Optimum absorbance for energy deposition at the bottom of a resist film

1. Setting and claim

A uniform resist film fills 0 ≤ z ≤ T. Depth z is measured from the illuminated surface, so z = T is the bottom, next to the substrate. Monochromatic light arrives at normal incidence and makes a single pass, with no scattering and no reflection at either face. The incident dose D > 0 (energy per area) is then the dose that enters the film.

The absorbing power of the film stays constant during exposure. The energy of a photon is counted as deposited at the depth where the photon is absorbed.

Notation:
α: absorption coefficient for intensity, natural-logarithm convention
x = αT: absorbance; the decadic absorbance is x/ln 10
u(z): deposited energy per volume
u_b = u(T): its bottom value, approached from inside the film
τ: fraction of the dose that is transmitted
r = u(0)/u(T): top-to-bottom deposition ratio

Problem: hold D and T fixed, vary α > 0, maximise u_b.

Claim: there is a single maximum, and at it

αT = 1,   u_b = D/(eT),   τ = 1/e,   r = e.   (1)

In numbers, τ = 0.368, r = 2.72, and the decadic absorbance is 0.434.

2. Route A: energy balance and differentiation

Step 1. Balance. Let Φ(z) be the energy per area that crosses depth z during the exposure, with Φ(0) = D. A slice between z and z + Δz retains Φ(z) − Φ(z + Δz) per area. Divide by Δz and let Δz → 0:

u(z) = −dΦ/dz.   (2)

Step 2. Absorption law. Take the local deposition to be proportional to the local fluence (Beer–Lambert law). On this route the proportionality defines α:

u(z) = αΦ(z).   (3)

Step 3. Profile. Equations (2) and (3) give dΦ/dz + αΦ = 0. With α independent of z this reads d[Φ exp(αz)]/dz = 0, so Φ exp(αz) keeps its surface value D. Hence

Φ(z) = D exp(−αz),   u(z) = αD exp(−αz).   (4)

Check: the integral of u over the film is D[1 − exp(−αT)]. Adding the transmitted part, D exp(−αT), returns D.

Step 4. Bottom value. Put z = T and α = x/T:

u_b = (D/T) g(x),   g(x) = x exp(−x).   (5)

The prefactor D/T is fixed, so the task is to maximise g. The factor x measures how strongly the bottom absorbs the light that reaches it. The factor exp(−x) is the fraction that reaches it.

Step 5. Maximum. Differentiate:

dg/dx = (1 − x) exp(−x).   (6)

The derivative is positive for x < 1 and negative for x > 1. So g rises up to x = 1 and falls beyond it, and x = 1 is the unique global maximum, with g(1) = 1/e.

Step 6. Transmission and ratio. From (4), for any x,

τ = Φ(T)/D = exp(−x),   r = exp(x).   (7)

At x = 1, equations (5) and (7) give u_b = D/(eT), τ = 1/e and r = e. This is (1).

3. Route B: photon counting and an inequality

This route starts from discrete absorption events. It uses no differential equation, no derivative and no result of route A.

Step 1. Layers. Cut the film into N ≥ 2 equal layers of thickness d = T/N, numbered 1 to N from the top. A photon that enters a layer is absorbed there with probability p, where 0 < p < 1. Otherwise it passes on, with probability q = 1 − p. The value of p is the same in each layer and does not depend on the photon's earlier path.

Step 2. Where a photon ends. Absorption in layer k requires k − 1 passages followed by one absorption. Transmission requires N passages:

P_k = p q^(k−1),   τ = q^N.   (8)

Check: the geometric sum of P_k from k = 1 to N is 1 − q^N, so the probabilities of all outcomes add to 1.

Step 3. Energy density. Each photon carries energy ε, and the mean number incident per area is n = D/ε. The mean energy density in layer k is

u_k = nεP_k/d = (D/T) N p q^(k−1).   (9)

The photon energy has cancelled. For the bottom layer,

u_N = (D/T) G,   G = N p q^(N−1).   (10)

Step 4. Bound. The inequality of arithmetic and geometric means states that the product of N positive numbers is at most the Nth power of their arithmetic mean. Equality holds when the numbers are all equal; otherwise the inequality is strict.

Choose the number (N − 1)p once and the number q a total of N − 1 times. Their sum is (N − 1)(p + q) = N − 1, whatever the value of p. Their mean is (N − 1)/N. Therefore

(N − 1) p q^(N−1) ≤ [(N − 1)/N]^N.

Multiply by N/(N − 1):

G ≤ (1 − 1/N)^(N−1).   (11)

Step 5. Equality. The chosen numbers are all equal when (N − 1)p = 1 − p, that is, when

p = 1/N.   (12)

The bottom layer receives most energy when the absorption probability per layer is the reciprocal of the number of layers. At this optimum, by (8) and (9),

τ_N = (1 − 1/N)^N,   r_N = u_1/u_N = [1 + 1/(N − 1)]^(N−1).   (13)

Values at the optimum:

N      largest G    τ_N       r_N
2      0.5000       0.2500    2.0000
5      0.4096       0.3277    2.4414
20     0.3774       0.3585    2.6500
100    0.3697       0.3660    2.7047
∞      0.3679       0.3679    2.7183

Step 6. Thin layers. On this route α is defined as the absorption probability per unit path: p/d → α as d → 0. Equivalently, Np → αT = x as N → ∞. Use the limit (1 + y_N/N)^N → exp(y), valid for any sequence y_N → y. Then G → x exp(−x), while the right side of (11) tends to 1/e. A non-strict inequality survives the limit, so

x exp(−x) ≤ 1/e   for all x > 0.   (14)

The bound is reached at x = 1, which is the limit of the condition Np = 1 in (12). The limits of (13) are τ = 1/e and r = e.

Step 7. Uniqueness. Strictness need not survive a limit, so it is proved separately. Suppose some x ≠ 1 also gave x exp(−x) = 1/e. Take the midpoint w = (1 + x)/2. The inequality of the means for two unequal numbers gives w > √x. Then

w exp(−w) > √x exp[−(1 + x)/2] = √[x exp(−x) · exp(−1)] = 1/e.

This contradicts (14). The maximum at x = 1 is unique, and (1) follows again.

4. What each route assumes

Premises of both routes

(a) D and T are fixed while α varies. With zero reflection, the dose entering the film does not depend on α.
(b) Light travels once, straight down. No wave returns from the substrate.
(c) Absorption is the same at each depth and does not change with exposure.
(d) Energy is deposited where it is absorbed.
(e) The quantity maximised is the deposition at the bottom.

Further premises of route A

The fluence is a differentiable function of depth, and the linear law (3) holds at each point. Photons and probabilities do not enter. The route yields the full profile (4) and, through (6), the direction in which u_b changes at any α.

Further premises of route B

Light consists of photons of equal energy, each absorbed whole in a single event. Absorption has no memory of the path already travelled. The probability per layer becomes proportional to layer thickness as the layers are thinned. The exponential is an outcome of that limit.

Equation (9) concerns mean values. Expectations add, so no particular statistics of photon arrival is needed. Equations (11) to (13) hold at finite N, before any limit is taken.

Agreement at finite layer thickness

Average the profile (4) over a bottom slab of thickness d < T:

u_slab = (D/d) {exp[−α(T − d)] − exp(−αT)}.   (15)

Its derivative with respect to α is (D/d) exp(−αT) [T − (T − d) exp(αd)]. The square bracket falls steadily with α and changes sign once, so the maximum lies at

α_d = (1/d) ln[T/(T − d)].   (16)

By (4), a slab of this thickness absorbs the fraction 1 − exp(−α_d d) = d/T of the light entering it. For d = T/N this is p = 1/N, the condition (12) of route B. As d → 0, α_d → 1/T.

Role of premises (a) and (e)

At fixed α, equation (4) gives ∂u_b/∂T = −αu_b < 0. Thinning the film raises the bottom deposition at any absorbance, so αT = 1 selects an absorption coefficient for a given thickness and does not select a thickness for a given material.

The mean deposition over the film is (D/T)[1 − exp(−x)]. It rises monotonically with x and has no maximum at finite α.

Role of premise (d)

Let photoelectrons and secondary electrons carry energy away from the absorption site. Describe this by a weight K(z) ≥ 0, of dimension 1/length and independent of α, with which absorption at depth z contributes to the bottom density. With integrals over the film, and K having a positive integral,

u_b = αD ∫ K(z) exp(−αz) dz.

Logarithmic differentiation gives

∂ ln u_b/∂ ln α = 1 − α⟨z⟩,   (17)

where ⟨z⟩ = ∫ z K(z) exp(−αz) dz / ∫ K(z) exp(−αz) dz is the mean depth at which the contributing energy was absorbed. Since ⟨z⟩ ≤ T, the right side of (17) is positive for α < 1/T. Any maximum therefore lies at αT ≥ 1. A weight concentrated at z = T returns (1); a uniform weight on the bottom slab returns (16).

5. A 20 nm organic EUV resist

Take T = 20 nm, wavelength λ = 13.5 nm and D = 30 mJ/cm², under premises (a) to (e). The photon energy is ε = hc/λ = 91.8 eV, and n = 20.4 photons arrive per nm². The optimum coefficient is

α = 1/T = 50 µm⁻¹.

Represent the organic resist by a model film with an assumed α = 5 µm⁻¹. Add two comparison films with assumed coefficients of 25 and 100 µm⁻¹. The results below belong to these models. Energy densities are in eV/nm³.

α (µm⁻¹)   x      τ       r      u(0)    u_b
5          0.10   0.905   1.11   9.36    8.47
25         0.50   0.607   1.65   46.8    28.4
50         1.00   0.368   2.72   93.6    34.4
100        2.00   0.135   7.39   187     25.3

Gain. The model organic film lies below the optimum. Raising its α to 1/T multiplies u_b by 4.07. Since u_b is proportional to D, the optimum film reaches the bottom density of the model film at a dose of 7.38 mJ/cm². The cost is uniformity in depth: r grows from 1.11 to 2.72.

Width of the optimum. By (5), the bottom deposition relative to its maximum is x exp(1 − x). It is at least 0.9 for x between 0.608 and 1.53, that is, for α between 30.4 and 76.6 µm⁻¹. The two ends give the same u_b, with r = 1.84 at the lower end and r = 4.63 at the upper end. Of two films with equal bottom deposition, the less absorbing one is the more uniform.

The bottom deposition u_b is compared in the figure with the mean over the film, (D/T)[1 − exp(−x)], as α varies at T = 20 nm and D = 30 mJ/cm². The two nearly coincide in a weakly absorbing film, but the mean keeps rising, while u_b peaks at 34.4 eV/nm³ for α = 1/T and then falls. The horizontal line at 0.9 of this maximum cuts the curve at the two ends of the range just found, which extends farther above the optimum than below it.

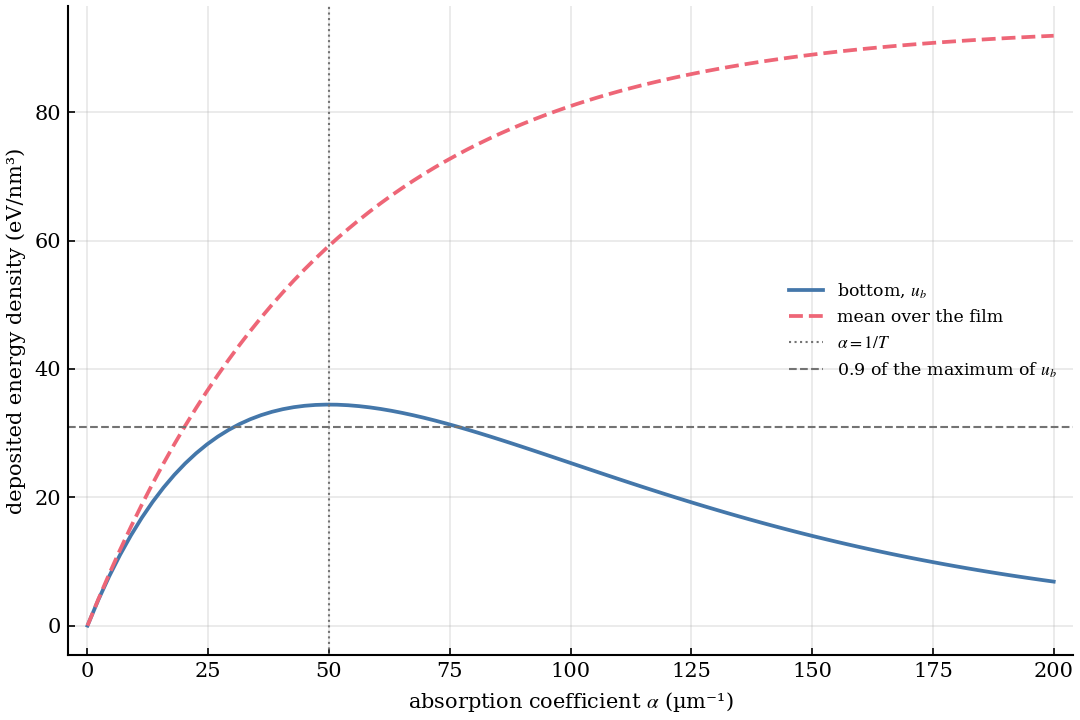

Photon counts. Take an assumed bottom cell of side L = 10 nm and height d = 2 nm. By (15), the mean number of photons absorbed in it is

m = nL² {exp[−α(T − d)] − exp(−αT)}.

Add the premises that photon arrivals are Poisson distributed and that photons are absorbed independently. By the thinning theorem the absorbed number is then Poisson distributed too, with relative standard deviation 1/√m.

The model organic film gives m = 18.5 and a relative standard deviation of 23 %. At α = 1/T the values are m = 78.9 and 11 %. Since m is proportional to u_slab, the relative fluctuation in this cell is least at the coefficient (16), α_d = 52.7 µm⁻¹, which tends to 1/T as the cell is made thinner.